**Self-heating bias of the apparent stress exponent in electromigration tests**

A metal line under high current density fails sooner for two reasons: the current drives electromigration, and the current heats the line. If lifetimes at several current densities are all assigned to the chuck temperature, the fitted current exponent contains both effects. The derivation below separates them, gives the correction, and finds the current density at which the line loses its thermal steady state.

**Premises and conventions**

Temperatures are absolute, k is the Boltzmann constant, and ln is the natural logarithm. Logarithms of t and j refer to their numerical values in fixed units; a change of units adds a constant and leaves every slope unchanged.

1. The lifetime obeys Black's equation with the true line temperature T:

t = K j⁻ⁿ exp(Ea/kT)   (1)

Here j is the current density. The prefactor K, the true exponent n and the activation energy Ea > 0 do not depend on j or T.

2. The chuck is held at T₀. The line has one uniform temperature T = T₀ + ΔT, which is steady during the life of the line.

3. The resistivity is linear in temperature:

ρ = ρ₀(1 + αΔT), with α > 0   (2)

Both ρ₀ and α refer to the chuck temperature T₀.

4. Heat leaves the line at the rate GΔT per unit length, with a constant thermal conductance G per unit length. The cross-section is A, and the current is held constant in each test.

**Step 1: the temperature rise**

The Joule power per unit length is j²ρA. In the steady state it equals the heat loss:

j²ρ₀A(1 + αΔT) = GΔT   (3)

Define the rise that would occur if the resistivity stayed at ρ₀:

u = j²ρ₀A/G   (4)

Dividing (3) by G gives u(1 + αΔT) = ΔT. Collecting the terms in ΔT gives ΔT(1 − αu) = u, and therefore

ΔT = u/(1 − αu), for αu < 1   (5)

A relation needed below follows at once:

1 + αΔT = (1 − αu + αu)/(1 − αu) = 1/(1 − αu)   (6)

**Step 2: the runaway condition**

To see what happens at αu = 1, let the line have heat capacity C per unit length and let s be the time since the current was switched on. The energy balance is

C dΔT/ds = GΔT_source − GΔT, with ΔT_source = u(1 + αΔT)

With the thermal time τ = C/G this becomes

τ dΔT/ds = u − (1 − αu)ΔT   (7)

For a start at ΔT = 0 and αu ≠ 1, the solution is

ΔT(s) = [u/(1 − αu)] {1 − exp[−(1 − αu)s/τ]}   (8)

There are three cases:

- For αu < 1 the exponential decays, and ΔT settles at the value (5).
- For αu = 1, equation (7) reads τ dΔT/ds = u, so ΔT = us/τ grows without bound.
- For αu > 1 the exponent in (8) is positive, and ΔT grows exponentially.

Thermal runaway therefore sets in at αu = 1. By (4), the corresponding current density is

j_r = √[G/(αρ₀A)], so that αu = (j/j_r)²   (9)

**Step 3: the sensitivity of temperature to current**

Since u is proportional to j², du/d ln j = 2u. Differentiating (5) with the quotient rule gives

dΔT/du = [(1 − αu) + αu]/(1 − αu)² = 1/(1 − αu)²

The chain rule then gives

dΔT/d ln j = 2u/(1 − αu)² = 2 · [u/(1 − αu)] · [1/(1 − αu)]

By (5) and (6), the two brackets are ΔT and 1 + αΔT:

dΔT/d ln j = 2ΔT(1 + αΔT)   (10)

The factor 2 comes from the square law of Joule heating. The factor 1 + αΔT comes from the feedback of temperature on resistance, and it becomes 1 for α = 0.

**Step 4: the apparent exponent**

An uncorrected analysis assigns T₀ to every test. Its thermal factor exp(Ea/kT₀) is the same for all points and drops out of the slope. The exponent it reports at a given j is the local slope

n_app = −d ln t/d ln j   (11)

The logarithm of (1) is ln t = ln K − n ln j + Ea/(kT). Because T₀ is fixed, dT = dΔT, and

d(1/T)/d ln j = −(1/T²) dΔT/d ln j

Inserting this in (11) gives

n_app = n + [Ea/(kT²)] dΔT/d ln j

With (10), the result is

**n_app = n + b, b = 2EaΔT(1 + αΔT)/(kT²), T = T₀ + ΔT**   (12)

For a heated line b is positive, so the uncorrected slope exceeds the true exponent. The temperature in the denominator is the true line temperature.

**Step 5: the correction from a resistance reading**

Let r be the resistance of the heated line divided by its resistance at T₀. With fixed dimensions, (2) gives r = 1 + αΔT, hence ΔT = (r − 1)/α. Equation (12) becomes

b = 2Ea r(r − 1)/(αkT²), with T = T₀ + (r − 1)/α   (13)

With Ea and α known, the resistance ratio at the test current gives b, and n = n_app − b.

**Step 6: how the bias changes with current**

Differentiating b with respect to ΔT, at fixed T₀, gives

db/dΔT = (2Ea/k) [T₀ + (2αT₀ − 1)ΔT]/T³   (14)

If 2αT₀ ≥ 1, the right-hand side is positive for every ΔT ≥ 0. By (10), ΔT rises with j, so b then rises with j as well. The plot of ln t against ln j steepens towards high current.

As αu approaches 1 from below, ΔT grows without bound. Under the premises above, (12) then gives

b → 2αEa/k   (15)

The temperature diverges at runaway, while the apparent exponent stays finite.

**Step 7: the error in a lifetime projection**

Let j_s be the stress current density and j_u < j_s the use current density, both at the same chuck temperature. Write L = ln(j_s/j_u). Integrating −d ln t = (n + b) d ln j from j_u to j_s gives

ln[t(j_u)/t(j_s)] = nL + ∫ b d ln j   (16)

Equation (1) gives the same ratio directly, so the integral equals (Ea/k)(1/T_u − 1/T_s), where T_u and T_s are the line temperatures at j_u and j_s.

An uncorrected projection extends the slope found at j_s as a straight line. It predicts ln[t(j_u)/t(j_s)] = (n + b_s)L, where b_s is the bias at j_s. The projected lifetime therefore exceeds the model lifetime by the factor

F = exp[b_sL − (Ea/k)(1/T_u − 1/T_s)]   (17)

When 2αT₀ ≥ 1, b is smaller than b_s everywhere below j_s. The integral is then smaller than b_sL, and F > 1: the uncorrected projection is too long.

**Numerical illustration: a wafer-level test at 10 MA/cm²**

Take a model line standing for an aluminium line on oxide. The chuck temperature is 423 K, the line width is 1000 nm and the thickness is 500 nm. The following parameters are assumed, so the results belong to this model line:

- resistivity at T₀: ρ₀ = 4.2 × 10⁻⁸ Ω m
- temperature coefficient at T₀: α = 0.0028 K⁻¹
- thermal conductance per unit length: G = 4 W/(m K)
- activation energy: Ea = 0.7 eV
- true current exponent: n = 2

The cross-section is A = 5.00 × 10⁻¹³ m². Equation (4) gives u = 52.5 K, hence αu = 0.147, which is below 1. A steady state exists, and (5) gives

ΔT = 61.5 K, T = 484.5 K

The resistance ratio is r = 1.17. Equation (12) then gives

b = 4.99, n_app = 6.99

The uncorrected analysis would report 6.99 in place of the true exponent 2. By (9), runaway in this line sets in at j_r = 26.1 MA/cm².

Now project to a use current density of 1.0 MA/cm² at the same chuck temperature. The temperature rise there is 0.526 K. Here 2αT₀ = 2.37, which exceeds 1, so Step 7 predicts an overestimate. The ratios of use lifetime to test lifetime are:

- uncorrected projection: 9.84 × 10⁶
- model with the true exponent and both line temperatures: 1120

Their quotient is F = 8790. Without the self-heating correction, the lifetime of this model line at the use current is overestimated by that factor.

The use current density j_u is varied up to the test value j_s = 10 MA/cm² in the plot of the two lifetime ratios, with the chuck temperature held at 423 K and the other line parameters unchanged. The curves touch with equal slope at j_s. Towards lower current the model curve flattens while the uncorrected projection stays straight, so the overestimate F, the vertical gap between them, widens.

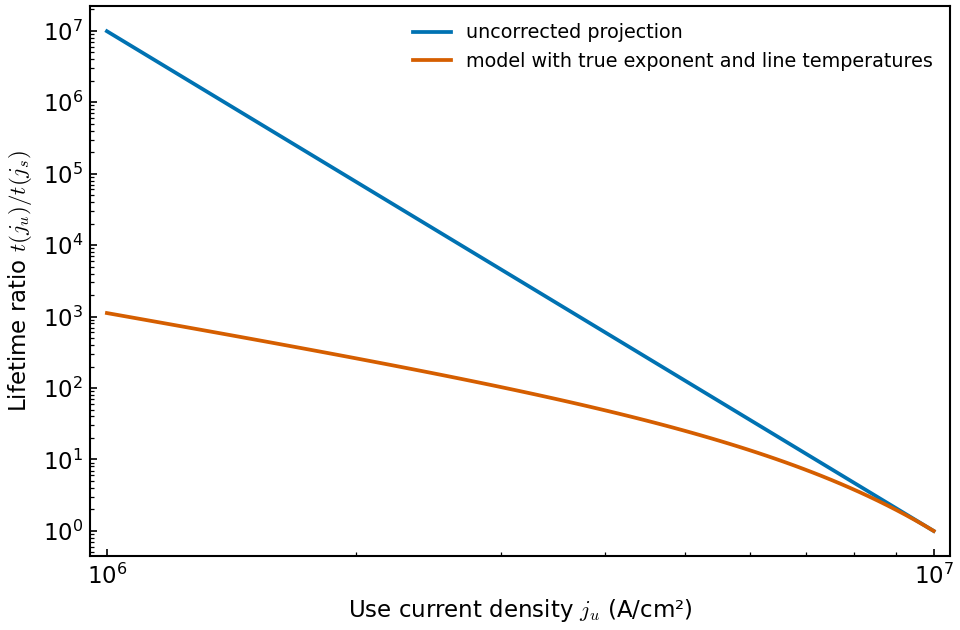

